## Which stress belongs to an insulator in an electric field?

**Question.** I want to strain a ferroelectric film, BaTiO₃ clamped on SrTiO₃, while a voltage is applied. One energy expression gives me a Maxwell term in the stress and another gives none. Which variables should be held fixed, which stress has to vanish at a free surface, and where does the proper piezoelectric tensor come in?

## Answer

Use the voltage drop per cell and the electrode charge per surface cell as field variables. The two stresses then turn out to be strain derivatives of two different energies.

### 1. Premises and conventions

- SI units. The cell vectors $\mathbf a_i$ are right-handed, $\Omega=\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)$, and $\mathbf b_i\cdot\mathbf a_j=\delta_{ij}$ without a factor $2\pi$.
- The macroscopic field $\mathbf E$ is uniform, and $\mathbf D=\epsilon_0\mathbf E+\mathbf P$.
- A small symmetric strain $\delta\eta$ takes $\mathbf a_i$ to $(1+\delta\eta)\mathbf a_i$. Stress is energy change per volume and strain, positive in tension.
- The crystal stays insulating. Its state $u$ consists of the reduced ion coordinates and the orthonormal Wannier orbitals, described in coordinates that deform with the cell.
- $E_{KS}(u,\eta)$ is the Kohn–Sham energy per cell without the energy of the macroscopic field. Its strain derivative at fixed $u$ defines $\sigma^{KS}$:
$$\delta E_{KS}\big|_u=\Omega\sum_{\alpha\beta}\sigma^{KS}_{\alpha\beta}\,\delta\eta_{\alpha\beta}.$$
- At fixed electrode charge, the state makes $U=E_{KS}+\tfrac12\Omega\epsilon_0E^2$ stationary.

### 2. The reduced variables

Define
$$v_i=\mathbf a_i\cdot\mathbf E,\qquad d_i=\Omega\,\mathbf b_i\cdot\mathbf D,\qquad p_i=\Omega\,\mathbf b_i\cdot\mathbf P .$$

Since $\mathbf E=-\nabla\phi$ is uniform, $v_i=\phi(\mathbf r)-\phi(\mathbf r+\mathbf a_i)$ is the voltage drop across one cell.

Since $\Omega\mathbf b_1=\mathbf a_2\times\mathbf a_3$, $d_1$ is the flux of $\mathbf D$ through a cell face. Let a metal electrode, inside which $\mathbf D=0$, touch this face with the insulator on its $+\mathbf b_1$ side. Gauss's law then makes $d_1$ the free charge on the electrode per surface cell. The other two faces follow cyclically.

Any vector obeys $\mathbf w=\sum_i\mathbf a_i(\mathbf b_i\cdot\mathbf w)$. Applied to $\mathbf D-\mathbf P$, this gives
$$\epsilon_0\mathbf E=\frac1\Omega\sum_i(d_i-p_i)\,\mathbf a_i .$$

With the metric $g_{ij}=\mathbf a_i\cdot\mathbf a_j$,
$$U=E_{KS}(u,\eta)+\frac{1}{2\epsilon_0\Omega}\sum_{ij}g_{ij}(d_i-p_i)(d_j-p_j).\tag{1}$$

### 3. The polarisation charge $p_i$ has no explicit strain dependence

Let $q_e>0$ be the elementary charge, $Z_\kappa$ the ion charge numbers and $\mathbf r_\kappa$ the ion positions. With one electron in each occupied Wannier spin orbital $w_n$,
$$p_i=q_e\Big[\sum_\kappa Z_\kappa\,\mathbf b_i\cdot\mathbf r_\kappa-\sum_n\mathbf b_i\cdot\langle\mathbf r\rangle_n\Big].$$

Straining at fixed $u$ means
$$\mathbf r_\kappa\to(1+\delta\eta)\mathbf r_\kappa,\qquad w_n(\mathbf r)\to\det(1+\delta\eta)^{-1/2}\,w_n\big((1+\delta\eta)^{-1}\mathbf r\big).$$

The prefactor preserves all overlaps, so the orthonormality condition contains no strain. A change of integration variable gives $\langle\mathbf r\rangle_n\to(1+\delta\eta)\langle\mathbf r\rangle_n$. Because $\mathbf b_i\to(1+\delta\eta)^{-1}\mathbf b_i$, each scalar product in $p_i$ is unchanged. Hence $p_i=p_i(u)$.

### 4. Work done by the electrodes

Differentiating (1) at fixed $u$ and strain gives
$$\frac{\partial U}{\partial d_i}=\frac1{\epsilon_0\Omega}\sum_jg_{ij}(d_j-p_j)=\mathbf a_i\cdot\mathbf E=v_i .$$

Stationarity in $u$ reads
$$\frac{\partial E_{KS}}{\partial u}-\sum_iv_i\frac{\partial p_i}{\partial u}=0.\tag{2}$$

The response of $u$ therefore does not contribute to first order. At fixed strain,
$$dU=\sum_iv_i\,dd_i .$$

### 5. Stress at fixed $d_i$

For the same reason, the strain derivative can be taken at fixed $u$, which fixes $p_i$. To first order,
$$\delta\Omega=\Omega\,\mathrm{tr}\,\delta\eta,\qquad \delta g_{ij}=2\,\mathbf a_i\cdot\delta\eta\,\mathbf a_j .$$

The field term in (1) changes by
$$\frac1{2\epsilon_0\Omega}\sum_{ij}(d_i-p_i)(d_j-p_j)\big[2\,\mathbf a_i\cdot\delta\eta\,\mathbf a_j-g_{ij}\,\mathrm{tr}\,\delta\eta\big].$$

Inserting $\sum_i(d_i-p_i)\mathbf a_i=\Omega\epsilon_0\mathbf E$ turns this into
$$\Omega\epsilon_0\big[\mathbf E\cdot\delta\eta\,\mathbf E-\tfrac12E^2\,\mathrm{tr}\,\delta\eta\big].$$

Adding the change of $E_{KS}$ and dividing by $\Omega$ gives
$$\boxed{\sigma_{\alpha\beta}=\sigma^{KS}_{\alpha\beta}+\epsilon_0\big(E_\alpha E_\beta-\tfrac12\delta_{\alpha\beta}E^2\big)}\tag{3}$$

### 6. Stress at fixed $v_i$

Now take
$$\mathcal F=E_{KS}-\sum_iv_ip_i .$$

At fixed $v_i$ its stationarity condition is again (2), so it has the same stationary state. The second term has no explicit strain dependence, and
$$\boxed{\frac1\Omega\,\delta\mathcal F\big|_v=\sum_{\alpha\beta}\sigma^{KS}_{\alpha\beta}\,\delta\eta_{\alpha\beta}}$$

The two results agree because $\mathcal F$ lacks a field term. The full Legendre transform is
$$U-\sum_iv_id_i=E_{KS}+\tfrac12\Omega\epsilon_0E^2-\Omega\,\mathbf E\cdot\mathbf D=\mathcal F-\tfrac12\Omega\epsilon_0E^2 .$$

At fixed $v_i$ the field changes by $\delta\mathbf E=-\delta\eta\,\mathbf E$. The last term then contributes $\Omega\epsilon_0[\mathbf E\cdot\delta\eta\,\mathbf E-\tfrac12E^2\mathrm{tr}\,\delta\eta]$, which restores (3).

Mechanical equilibrium at fixed voltage makes this full transform stationary. The normal component of $\sigma$, not of $\sigma^{KS}$, therefore vanishes when no external force acts on the electroded face.

### 7. The proper piezoelectric tensor

In a short-circuited crystal $v_i=0$, so $d_i=p_i$. A strain drives the charge $\delta p_i$ per surface cell through the external circuit. The proper tensor describes this transported charge:
$$\boxed{e_{\gamma,\alpha\beta}=\frac1\Omega\sum_i(\mathbf a_i)_\gamma\frac{\partial p_i}{\partial\eta_{\alpha\beta}}\bigg|_{v=0}}$$

Here $u$ relaxes with the strain. Adding a constant multiple of $q_e$ to $p_i$, another choice of Wannier cells, leaves $e$ unchanged.

Differentiating $\mathbf P=\Omega^{-1}\sum_ip_i\mathbf a_i$ instead gives
$$\delta\mathbf P=\frac1\Omega\sum_i\mathbf a_i\,\delta p_i+\delta\eta\,\mathbf P-\mathbf P\,\mathrm{tr}\,\delta\eta .$$
The last two terms come from the changing cell geometry and are absent from the proper tensor.

The stress contains the same tensor. From $d\mathcal F=-\sum_ip_i\,dv_i+\Omega\sum_{\alpha\beta}\sigma^{KS}_{\alpha\beta}\,d\eta_{\alpha\beta}$, equality of mixed derivatives gives
$$\frac{\partial p_i}{\partial\eta_{\alpha\beta}}\bigg|_v=-\Omega\frac{\partial\sigma^{KS}_{\alpha\beta}}{\partial v_i}\bigg|_\eta .$$

Since $\partial/\partial E_\gamma=\sum_i(\mathbf a_i)_\gamma\,\partial/\partial v_i$, it follows that $e_{\gamma,\alpha\beta}=-\partial\sigma^{KS}_{\alpha\beta}/\partial E_\gamma$ at zero field.

### 8. Illustration: a clamped film under voltage

Consider a model BaTiO₃ film, 20 cells thick, with its in-plane cell edges clamped to those of SrTiO₃, $a=$ 3.905 Å (compiled value, Yubo Zhang 2017). Thus $A=a^2$ is fixed. The top face is free of external force, and 1 V falls across the film along its polarisation, so $v=$ 50.0 mV per cell.

Let $c=c_0(1+s)$ be the cell height and $p=p_3$. Up to a constant, the model energy is
$$E_{KS}=\frac k2(p-p_0-hAs)^2+\frac{Ac_0C}{2}s^2,\qquad k=\frac{c_0}{\epsilon_0\chi A}.$$

The assumed parameters are $c_0=$ 4.1 Å, $p_0=$ 0.30 $q_e$, piezoelectric coefficient $h=$ 5 C/m², stiffness $C=$ 150 GPa and susceptibility $\chi=$ 50.

Condition (2) gives $p=p_0+hAs+v/k$. Section 7 then identifies $h$ as the proper $e_{3,33}$ at $s=0$. The Kohn–Sham stress is
$$\sigma^{KS}_{33}=\frac1{Ac_0}\frac{\partial E_{KS}}{\partial s}\bigg|_p=Cs-\frac{hv}{c_0}.$$

With $E=v/c$, the free top face requires
$$\sigma_{33}=Cs-\frac{hv}{c_0}+\frac{\epsilon_0v^2}{2c_0^2(1+s)^2}=0 .$$

The numerical solution gives:

| Quantity | Model value |
|---|---|
| strain $s$ | 0.406 % |
| thickness increase of the film | 33.3 pm |
| field $E$ | 121 MV/m |
| Maxwell stress $\epsilon_0E^2/2$ | 65.3 kPa |
| $\sigma^{KS}_{33}$ | −65.3 kPa |
| $p_3$ | 0.3707 $q_e$ |
| electrode charge $d_3=p_3+\epsilon_0AE$ | 0.3718 $q_e$ |

Setting $\sigma^{KS}_{33}=0$ instead of $\sigma_{33}=0$ would omit the squeeze by the charged electrodes and raise the model strain $s$ by 4.35 × 10⁻⁷.

The plot below shows the model strain $s$ and this excess against the film voltage, with the thickness held at 20 cells, $c_0=$ 4.1 Å, $h=$ 5 C/m² and $C=$ 150 GPa. The strain grows almost in proportion to the voltage and the excess almost as its square, yet the excess stays far below the strain over the whole range.

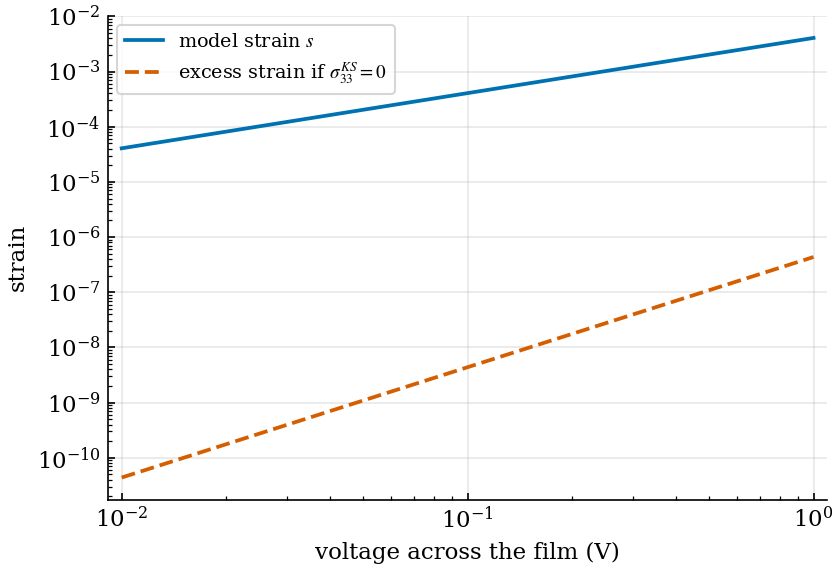

